# How full is the surface at the top of a volcano?

A growing surface needs free sites to take up a precursor and must clear occupied sites to stay active. The five problems below find the binding energy that balances these demands, and the coverage at that balance. At each pause, commit to an answer before reading on.

**Model and conventions.** Silane reacts on a free site, written $*$, in two irreversible steps:

$$\mathrm{SiH_4(g)} + * \;\xrightarrow{k_1}\; \mathrm{SiH_2}^{*} + \mathrm{H_2(g)}, \qquad \mathrm{SiH_2}^{*} \;\xrightarrow{k_2}\; \mathrm{Si} + \mathrm{H_2(g)} + *$$

The first step caps a site with hydrogen. The second removes the hydrogen, leaves the silicon atom in the film and gives back a free site. All sites are equivalent, and both steps are first order in their sites. The coverage $\theta$ is the fraction of capped sites, and rates count events per site and second.

The binding energy $E$ is the energy change when $\mathrm{H_2}$ binds to a free site to form a capped one, so $E<0$ means bound. With a reference energy $E_0$ and $u=(E-E_0)/k_BT$, the rate constants are

$$k_1=K_1e^{-au},\qquad k_2=K_2e^{bu},\qquad a,b>0 .$$

$K_1$ and $K_2$ are the rate constants at $E=E_0$. Temperature and gas pressure are fixed while $E$ varies, and $a$, $b$, $K_1$ and $K_2$ do not depend on $E$. Raising $u$ weakens the binding, which slows adsorption and speeds up removal.

## Problem 1: The steady state

Find the steady coverage and the steady rate $r$. Does the surface reach this state from any starting coverage?

**Pause and predict.** If removal is much slower than adsorption, which rate constant sets $r$?

### Solution

Adsorption needs a free site and removal needs a capped one, so

$$\frac{d\theta}{dt}=k_1(1-\theta)-k_2\theta .$$

Setting the right side to zero gives

$$\theta_s=\frac{k_1}{k_1+k_2},\qquad r=k_1(1-\theta_s)=k_2\theta_s=\frac{k_1k_2}{k_1+k_2}.$$

For a starting coverage $\theta_i$, the linear equation has the solution

$$\theta(t)=\theta_s+(\theta_i-\theta_s)\,e^{-(k_1+k_2)t},$$

so every starting coverage leads to $\theta_s$.

The prediction can be read from $1/r=1/k_1+1/k_2$. The two mean waiting times add, and the slower step supplies the larger term. For $k_2\ll k_1$ the rate tends to $k_2$. From here on, $\theta$ means the steady coverage.

## Problem 2: Coverage against binding energy

Show that $\theta$ falls steadily as the binding weakens, and express its slope through $\theta$ itself.

**Pause and predict.** Weaker binding changes both rate constants. Do the two changes push the coverage in the same direction or in opposite directions?

### Solution

They push in the same direction: each free site is capped more slowly, and each capped site is cleared sooner. Dividing numerator and denominator by $k_1$ gives

$$\theta=\frac{1}{1+(K_2/K_1)\,e^{(a+b)u}} .$$

The coefficients enter through their sum. Differentiation yields

$$\frac{d\theta}{du}=-(a+b)\,\theta(1-\theta)<0 .$$

The coverage therefore runs from 1 at $u\to-\infty$ to 0 at $u\to+\infty$, and takes each value in between once.

## Problem 3: The coverage at the top

Find the coverage at which the steady rate is greatest, and prove that there is one maximum.

**Pause and predict.** Half coverage looks like a fair compromise between free and capped sites. What must hold for $a$ and $b$ if it is to be the best one?

### Solution

Take the logarithm of $r=k_1(1-\theta)$ and differentiate:

$$\frac{d\ln r}{du}=-a-\frac{1}{1-\theta}\frac{d\theta}{du}.$$

Now insert the slope from Problem 2. The factor $1-\theta$ cancels:

$$\frac{d\ln r}{du}=(a+b)\,\theta-a .$$

This vanishes at

$$\boxed{\theta^*=\frac{a}{a+b}}$$

Since $\theta$ falls steadily with $u$, the slope of $\ln r$ is positive before this point and negative after it. The rate thus has a single maximum.

Half coverage is best when $a=b$. If removal responds more strongly to binding than adsorption does, then $b>a$ and the best surface is less than half covered.

The slope formula also works as a diagnosis. A surface with $\theta>\theta^*$ gains rate from weaker binding, and one with $\theta<\theta^*$ gains from stronger binding.

## Problem 4: Position, height and shape

Find the position $u^*$ of the top, its rate $r^*$, and the ratio $r/r^*$ at a distance $v=u-u^*$.

**Pause and predict.** $K_1$ and $K_2$ are absent from $\theta^*$. Will they also be absent from $u^*$?

### Solution

They will not. At the top, $\theta^*/(1-\theta^*)=k_1/k_2=a/b$. Writing out the rate constants gives

$$\frac{K_1}{K_2}e^{-(a+b)u^*}=\frac ab
\quad\Rightarrow\quad
u^*=\frac{1}{a+b}\ln\frac{bK_1}{aK_2}.$$

Faster adsorption moves the top toward weaker binding. The coverage at the top stays the same because the binding energy there has shifted to compensate.

For the height, use $r^*=k_1^*(1-\theta^*)$ with $k_1^*=K_1e^{-au^*}$:

$$r^*=\frac{b}{a+b}\,K_1\left(\frac{aK_2}{bK_1}\right)^{a/(a+b)} .$$

For the shape, return to the sum of waiting times,

$$\frac1r=\frac{e^{av}}{k_1^*}+\frac{e^{-bv}}{k_2^*},$$

and multiply by $r^*$. Since $r^*/k_1^*=b/(a+b)$ and $r^*/k_2^*=a/(a+b)$,

$$\frac{r}{r^*}=\frac{a+b}{b\,e^{av}+a\,e^{-bv}} .$$

Far on the strong-binding side, $\ln r$ rises with slope $b$. Far on the weak-binding side, it falls with slope $-a$. The two flank slopes thus fix the coverage at the top.

## Problem 5: Silane growth on a model SiGe alloy

Apply the result at 800 K to a model alloy surface whose germanium fraction $x$ is held fixed during growth. Let the binding energy vary linearly,

$$E(x)=E_0+gx .$$

All material parameters are assumed:

- binding energy at $x=0$: $E_0=-$2 eV
- change across the alloy range: $g=$ 0.5 eV
- coefficients: $a=$ 0.3 and $b=$ 0.9
- rate constants at $x=0$: $K_1=$ 10 s⁻¹ and $K_2=$ 1 s⁻¹

Find the best coverage, the composition that gives it and the rate there. Then double the silane pressure, taking $K_1$ as proportional to pressure and $K_2$ as independent of it.

**Pause and predict.** At $x=0$, is the surface too full or too empty? Compare $K_1/(K_1+K_2)$ with $a/(a+b)$.

### Solution

**Coverage.** The best coverage follows from the two coefficients:

$$\theta^*=\frac{a}{a+b}=$$ 0.250

At $x=0$ the coverage is 0.909, so the surface is too full. By the diagnosis in Problem 3, weaker binding raises the rate, and in this model that means adding germanium.

**Composition.** Since $u=gx/k_BT$, the top lies at

$$x^*=\frac{k_BT}{g(a+b)}\ln\frac{bK_1}{aK_2}=$$ 0.391

The binding energy there is −1.80 eV.

**Rate.** The height formula gives $r^*=$ 3.20 s⁻¹. Each removal event adds one silicon atom to the film. The top and the two ends of the composition range compare as follows:

| Germanium fraction $x$ | Coverage $\theta$ | Rate $r$ (s⁻¹) |
|---|---|---|
| 0 | 0.909 | 0.909 |
| 0.391 | 0.250 | 3.20 |
| 1 | 0.00166 | 1.13 |

At $x=0$ capped sites hold growth back. At $x=1$ nearly every site is free, but adsorption has become slow.

**Pause and predict.** The silane pressure now doubles. Which of $\theta^*$, $x^*$ and $r^*$ change?

**Doubled pressure.** If the composition stays at the old $x^*$, the coverage rises to 0.400. This exceeds $\theta^*$, so the surface is again too full, and the new top lies at weaker binding. The composition at the top shifts by

$$\Delta x^*=\frac{k_BT\ln 2}{g(a+b)}=$$ 0.0796

to $x=$ 0.470. There the coverage is once more 0.250. The height formula contains $K_1^{\,b/(a+b)}$, so the peak rate grows by the factor $2^{b/(a+b)}=$ 1.68.

Pressure therefore changes the best composition and the peak rate, while the coverage at the top remains $a/(a+b)$.

Both curves peak at the same coverage, $\theta^*=$ 0.250, although the peak is higher at the doubled pressure. They show the steady rate against the steady coverage as the composition varies, with $K_1=$ 10 s⁻¹ at the original pressure and 20 s⁻¹ at the doubled one. The temperature is held at 800 K, with $a=$ 0.3, $b=$ 0.9 and $K_2=$ 1 s⁻¹.

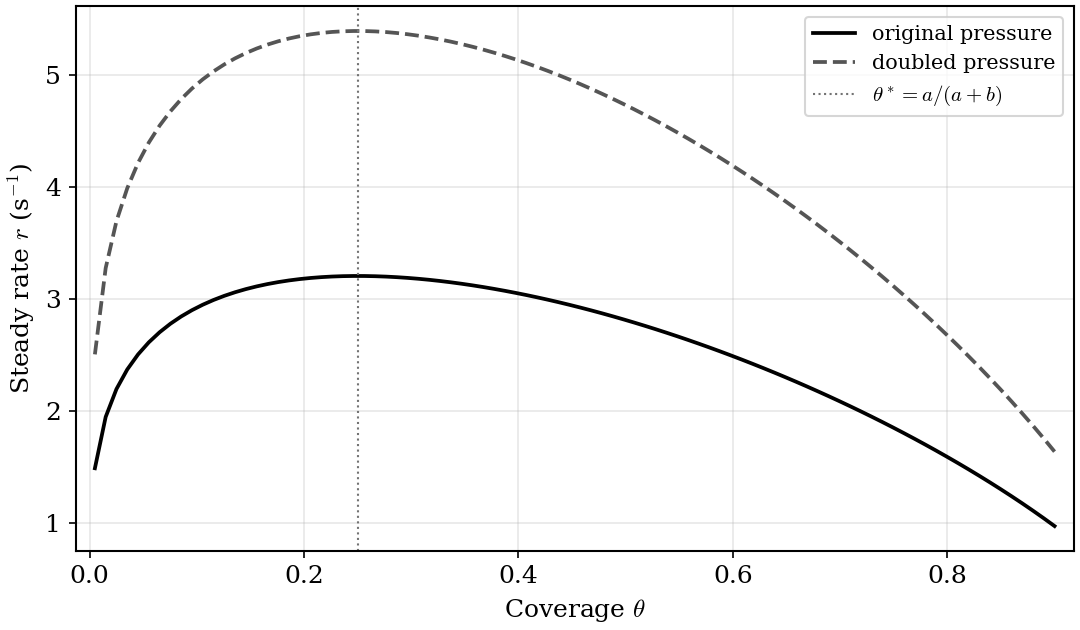

